\section*{Sphere and rigid-cloud polarisability: limits and scaling}

I define $\alpha=p/E$, where $E$ is the static uniform field acting on the ion, excluding the ion's own field. The surroundings are vacuum, and $\varepsilon$ is a relative permittivity.

\subsection*{Dimensions}
$\alpha/\varepsilon_0$ is a volume. In linear response a sphere of radius $a$ has no other length, so
\begin{equation}
\alpha=4\pi\varepsilon_0a^3 g ,
\end{equation}
with $g$ dimensionless. At fixed $g$, a small relative change $x$ in radius changes $\alpha$ by the fraction $3x+3x^2+x^3$. A pure power of $a$ has no crossover.

\subsection*{Dielectric and conducting spheres}
Outside I take the potential $-Er\cos\theta+gEa^3\cos\theta/r^2$, and inside $-uEr\cos\theta$. Continuity of the potential and of normal $D$ at $r=a$ gives
\begin{equation}
u=1-g,\qquad \varepsilon u=1+2g
\quad\Rightarrow\quad g=\frac{\varepsilon-1}{\varepsilon+2}=1-\frac{3}{\varepsilon+2}.
\end{equation}
The two ends are
\begin{equation}
g\simeq\frac{\varepsilon-1}{3}-\frac{(\varepsilon-1)^2}{9}\ (\varepsilon\to1),\qquad
g\simeq1-\frac{3}{\varepsilon}+\frac{6}{\varepsilon^2}\ (\varepsilon\to\infty).
\end{equation}
So $g$ rises to the conducting value 1 from below. The leading terms cross at $\varepsilon=4$, where $g=1/2$. A shortfall of 0.01 needs $\varepsilon=$ 298. A net charge on a conductor held at its centre adds a radial field and no dipole about that centre, so $g=1$ remains.

The plot below shows $g$ against $\varepsilon-1$ on logarithmic axes, together with the leading terms $(\varepsilon-1)/3$ and 1. The full result follows the first at small $\varepsilon-1$ and approaches the second from below. It bends over gradually between them, and at the crossing, $\varepsilon=4$, it lies at half the value of either leading term.

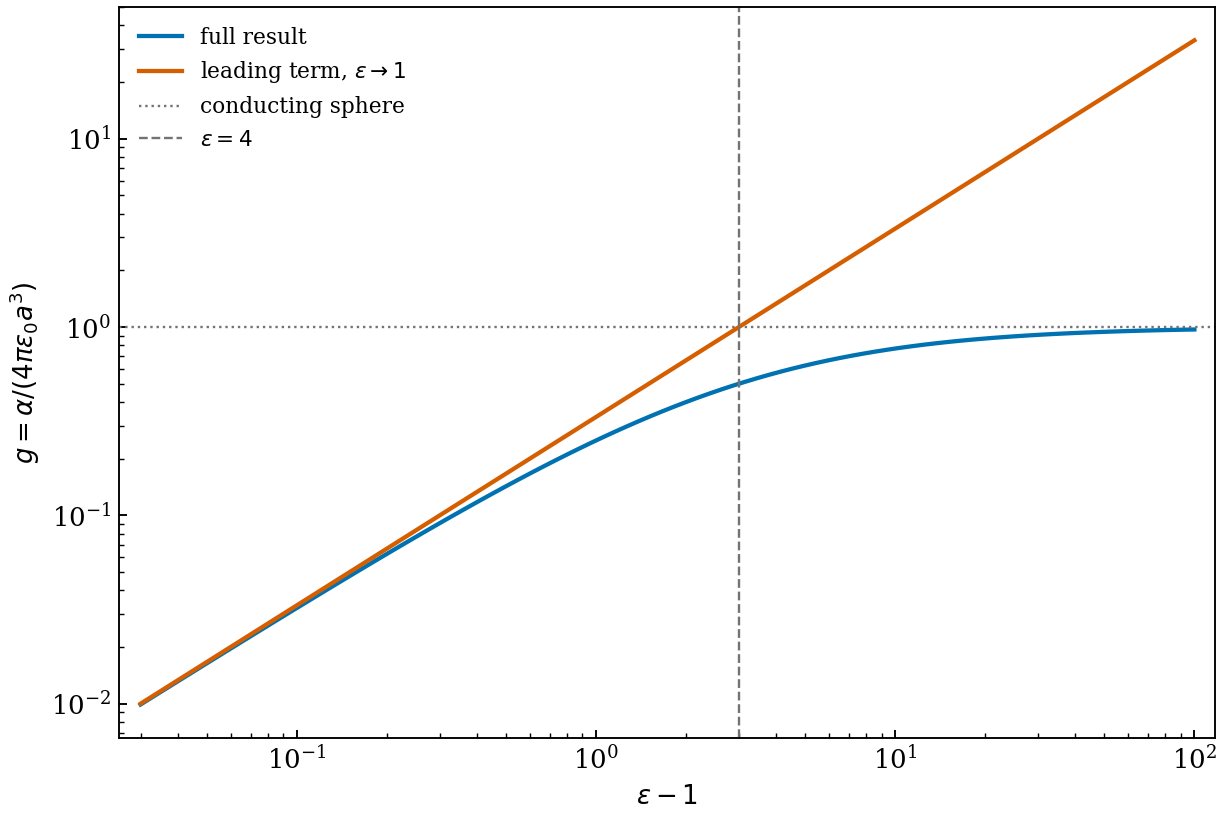

\subsection*{Rigid uniform cloud}
I hold the nucleus, charge $Ze$, and let a rigid uniform cloud of charge $-Ne$ shift by $d$ against the field. For $d\le a$, Gauss's law gives the force balance
\begin{equation}
NeE=\frac{ZNe^2d}{4\pi\varepsilon_0a^3}.
\end{equation}
The dipole about the nucleus is $p=Ned$, hence
\begin{equation}
\alpha=4\pi\varepsilon_0a^3\,\frac{N}{Z},\qquad \frac NZ=1+\frac qZ,\quad q=N-Z .
\end{equation}
The neutral atom matches the conducting sphere; an anion exceeds it. For $Z\gg q$ the correction is $q/Z$. In the formal limit $Z\ll q$ the factor is $(q/Z)(1+Z/q)$. The crossover is $Z=q$.

The field scale is
\begin{equation}
E_c=\frac{Ze}{4\pi\varepsilon_0a^2},\qquad \frac da=\frac{E}{E_c}\quad(E\le E_c).
\end{equation}
Below $E_c$ this branch has no nonlinear correction. The attraction grows as $d$ inside the cloud and falls as $d^{-2}$ outside, so it peaks at $d=a$; above $E_c$ there is no static equilibrium.

\subsection*{Numbers}
I use model dianions for oxide dielectrics and chalcogenide channels, beside their isoelectronic halides. Each pair shares an assumed radius, so the results belong to the model. I list $\alpha'=\alpha/(4\pi\varepsilon_0)$ in \AA$^3$.

\begin{center}
\begin{tabular}{lccccc}
Pair & $N$ & $a$ (\AA) & conductor & dianion & halide\\ \hline
O$^{2-}$/F$^-$ & 10 & 1.4 & 2.74 & 3.43 & 3.05\\
S$^{2-}$/Cl$^-$ & 18 & 1.8 & 5.83 & 6.56 & 6.18\\
Se$^{2-}$/Br$^-$ & 36 & 2.0 & 8.00 & 8.47 & 8.23\\
Te$^{2-}$/I$^-$ & 54 & 2.2 & 10.6 & 11.1 & 10.8
\end{tabular}
\end{center}

For the model O$^{2-}$, $E_c=$ 588 V/nm; at 1 V/nm the cloud shifts by 0.238 pm.

Between the first and last dianions, the logarithmic slope of $\alpha$ against $a$ is 2.59. It lies below 3 because $N/Z$ falls as $a$ rises along the series. Taking the cube root of $\alpha'$ as the radius would therefore overestimate each model anion's $a$ by the factor $(N/Z)^{1/3}$.